Reading a tunnel junction from its Riedel peak

1. The problem

Two identical superconductors with an energy-independent BCS gap parameter Δ are joined by a tunnel barrier of normal resistance RN. Take T = 0, a constant voltage V ≥ 0, e > 0 and a phase difference obeying dφ/dt = (2e/ħ)V. To second order in an energy-independent tunnelling amplitude, the current is

I = Iqp(V) + IJ1(V) sin φ + IJ2(V) cos φ.

Here Iqp is the quasiparticle current, and the other two terms form the pair current. Dynes broadening replaces the energy E by E + iΓ in both electrodes, with Γ ≪ Δ.

The following readings of IJ1(V) are made up for the exercise and rounded as data are. They stand for a Ta junction, but what we infer from them belongs to the model, not to tantalum.

Value at V = 0: Ic = 90.2 ± 0.5 µA
Position of the peak: Vp = 1380 ± 2 µV
Height of the peak: Ip = 239 ± 5 µA
Full width at 9/10 of that height: W = 12.2 ± 0.3 µV

The errors are independent standard deviations. That of Ip is a scale error common to the whole peak, so it leaves Vp and W unchanged. Find Δ, RN and Γ, with their errors.

Predict: will the height or the width fix Γ better? Keep your answer until section 5.

2. The pair kernel

Define x = eV/2Δ, γ = Γ/Δ and I₀ = Δ/eRN. At imaginary energy is, in units of Δ, the pair amplitude of an electrode is g(|s| + γ), where g(s) = 1/√(1 + s²). Under our premises, Werthamer's theory gives the pair kernel as the convolution

P(ν) = ½ ∫ g(|s| + γ) g(|s + ν| + γ) ds,   (1)

taken over all real s. Continuing from ν > 0 to ν = −2ix gives the retarded kernel J(x), analytic in the upper half of the x plane. With our sign of φ,

IJ1 = I₀ Re J,   IJ2 = −I₀ Im J.

First set γ = 0. The substitution s = tan θ gives

P = ½ ∫ dθ/√[cos²θ + (sin θ + ν cos θ)²],

with θ from −π/2 to π/2. The quadratic form under the root has determinant 1 and trace 2 + ν². Its eigenvalues a² and b² therefore satisfy ab = 1 and (a + b)/2 = √(1 + ν²/4). Rotating to principal axes turns P into the integral of 1/√(a² cos²θ + b² sin²θ) from 0 to π/2.

By Gauss's theorem, this integral is unchanged when a and b are replaced by their geometric and arithmetic means. Hence P = K(iν/2), where

K(k) = ∫ dθ/√(1 − k² sin²θ), θ from 0 to π/2,

is the complete elliptic integral of modulus k. The continuation is J = K(x + i0).

Predict: what happens to this integrand when x exceeds 1?

It becomes positive imaginary where sin θ > 1/x. Substitute x sin θ = sin ψ in the real part, and cos θ = k′ sin ψ in the imaginary part, with k′ = √(1 − 1/x²). The result is

x < 1:   IJ1 = I₀ K(x),   IJ2 = 0,   (2)
x > 1:   IJ1 = I₀ K(1/x)/x,   IJ2 = −I₀ K(k′)/x.   (3)

Since K(0) = π/2, the magnitude of IJ2 jumps from 0 to πΔ/(2eRN) at eV = 2Δ.

Predict: what does this jump force IJ1 to do?

J is analytic in the upper half-plane, decays at infinity and obeys J(−x) = J(x)* for real x. The two amplitudes are thus a Kramers–Kronig pair:

IJ1(x) = −(2/π) PV ∫₀^∞ y IJ2(y) dy/(y² − x²),

where PV denotes the principal value. Near y = x the factor 2y/(y² − x²) becomes 1/(y − x), so the jump produces the term −(I₀/2) ln|1 − x|. This logarithmic divergence is the Riedel peak. The expansion K(z) ≈ ½ ln[8/(1 − z)] near z = 1 supplies the constant that goes with it.

3. Cutting off the logarithm

Predict: near the peak, does broadening add iΓ or 2iΓ to eV?

Split (1) at s = 0 and s = −ν. The two outer parts are equal, and continuation gives

J(x) = ∫₀^∞ g(γ + s − 2ix) g(γ + s) ds − ix ∫₀¹ g(γ − 2ixt) g(γ − 2ix(1 − t)) dt,   (4)

with principal square roots. For x near 1, the first integral stays away from the branch points of g. In the second, both factors approach a branch point near t = 1/2.

The two arguments in the second integral add up to −2i(x + iγ). By Cauchy's theorem, that term equals its unbroadened form evaluated at x + iγ, less two end pieces of length γ. These pieces and the change in the first integral are of order γ. Thus J = K(x + iγ) + O(γ) near the peak: eV acquires 2iΓ, one iΓ from each electrode.

Dropping terms that vanish as γ and 1 − x go to zero leaves

IJ1 = (I₀/2) ln[8/√((1 − x)² + γ²)].   (5)

At x = 0, equation (4) gives Ic = I₀ arctan(1/γ), which is πI₀/2 to the same order.

4. Inverting the readings

Predict: which parameters can you find without knowing Γ?

The maximum of (5) lies at x = 1, and Ic fixes I₀. Therefore

Δ = eVp/2 = 0.690 meV,
RN = πVp/(4Ic) = 12.02 Ω.

There are two routes to Γ. The first uses the height. From (5), the ratio r = Ip/Ic equals (1/π) ln(8/γ). The readings give r = 2.65, so

Γh = 4eVp exp(−πr) = 1.34 µeV.

The second uses the width. Put x = 1 ± w, with w = W/(2Vp) = 0.00442, and require (5) to equal 9/10 of its maximum. The factor I₀ cancels, leaving w² + γ² = γ²(8/γ)^(1/5), or

w = γ √[(8/γ)^(1/5) − 1].   (6)

The logarithmic slope of this relation is

S = d ln w/d ln γ = 1 − 1/(10[1 − (γ/8)^(1/5)]).

S is positive for 0 < γ < 1, so (6) has at most one root there. Solving numerically gives γ = 0.00216, and hence

Γw = γΔ = 1.49 µeV.

5. How the errors carry through

Predict: if Ip is too high by one part in a hundred, by how much is Γh wrong?

Take logarithms of the inversion formulas and differentiate. To first order in the errors,

δΔ/Δ = δVp/Vp,
δRN/RN = δVp/Vp − δIc/Ic,
δ ln Γh = δVp/Vp − πr (δIp/Ip − δIc/Ic),
δ ln Γw = (1/S) δW/W + (1 − 1/S) δVp/Vp.

The height route multiplies relative current errors by πr = 8.32. An Ip that is too high by one part in a hundred thus lowers Γh by about eight parts in a hundred. The width route multiplies the relative error of W by 1/S = 1.14 and contains no current scale.

Independent errors add in quadrature. The relative errors of Ic, Vp, Ip and W are 0.55%, 0.14%, 2.1% and 2.5%. They give

Δ = 0.690 ± 0.001 meV,
RN = 12.02 ± 0.07 Ω,
Γw = 1.49 ± 0.04 µeV.

The standard deviation of ln Γw is 0.028. That of ln Γh is 0.18, which is 6.4 times larger, so the width fixes Γ better. Even with no error in Ip, the error of Ic would contribute 0.046 to the standard deviation of ln Γh, more than the whole error of the width route.

The peak changes its width far more than its height when Γ changes, as the curves of (5) for Γw/2, Γw and 2Γw show, with Δ and RN held at their inferred values. Doubling Γ from Γw = 1.49 µeV lowers the maximum by only 8.4%, but multiplies the width at 9/10 of the maximum by 1.8. The middle curve falls to 9/10 of its height at Vp ± W/2 by construction, and its top lies just below the reading Ip.

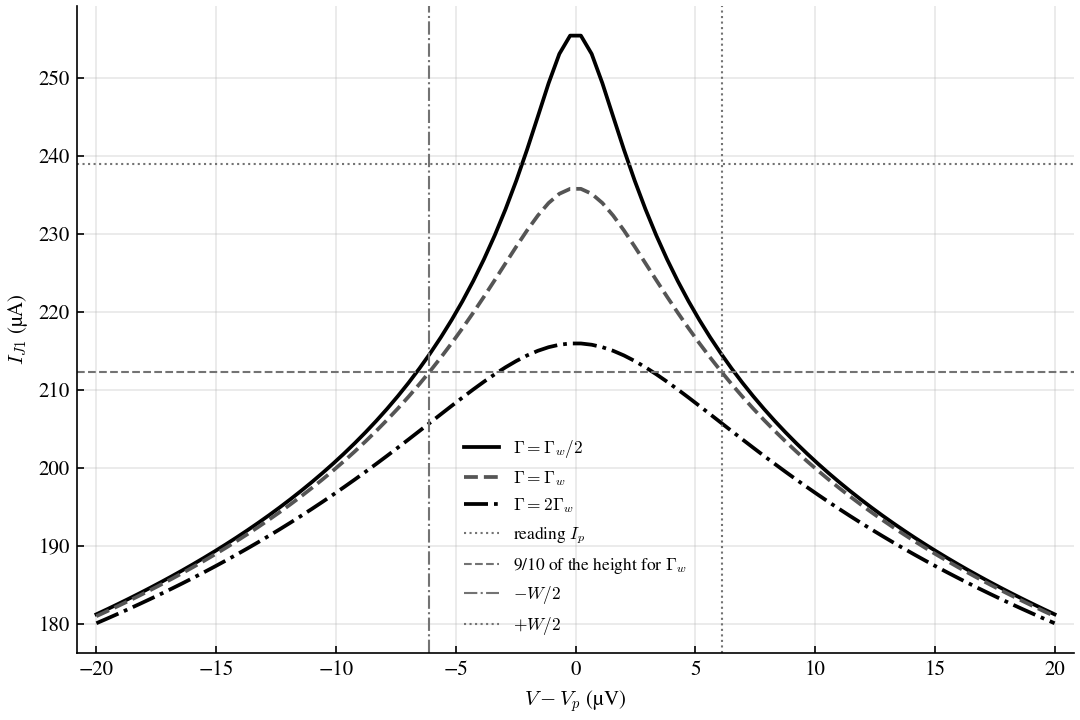

Predict: do the two values of Γ contradict each other?

Subtract their error equations, counting the shared reading Vp once:

δ ln(Γw/Γh) = (δW/W − δVp/Vp)/S + πr (δIp/Ip − δIc/Ic).

This gives ln(Γw/Γh) = 0.11 ± 0.18. The two routes agree within one standard deviation.

6. Checking against the full kernel

The inversion used the truncated form (5). To test it, put Δ, RN and Γw into (4) and integrate numerically.

The full kernel gives 90.1 µA at V = 0 and 236 µA at Vp, each within one standard deviation of its reading. At Vp − W/2 and Vp + W/2 it gives the fractions 0.902 and 0.898 of the value at Vp. Their mean differs from 9/10 by less than one part in a thousand. The three inferred parameters therefore account for the zero-voltage current, the width and the height of the peak, although Ip was not used to find them.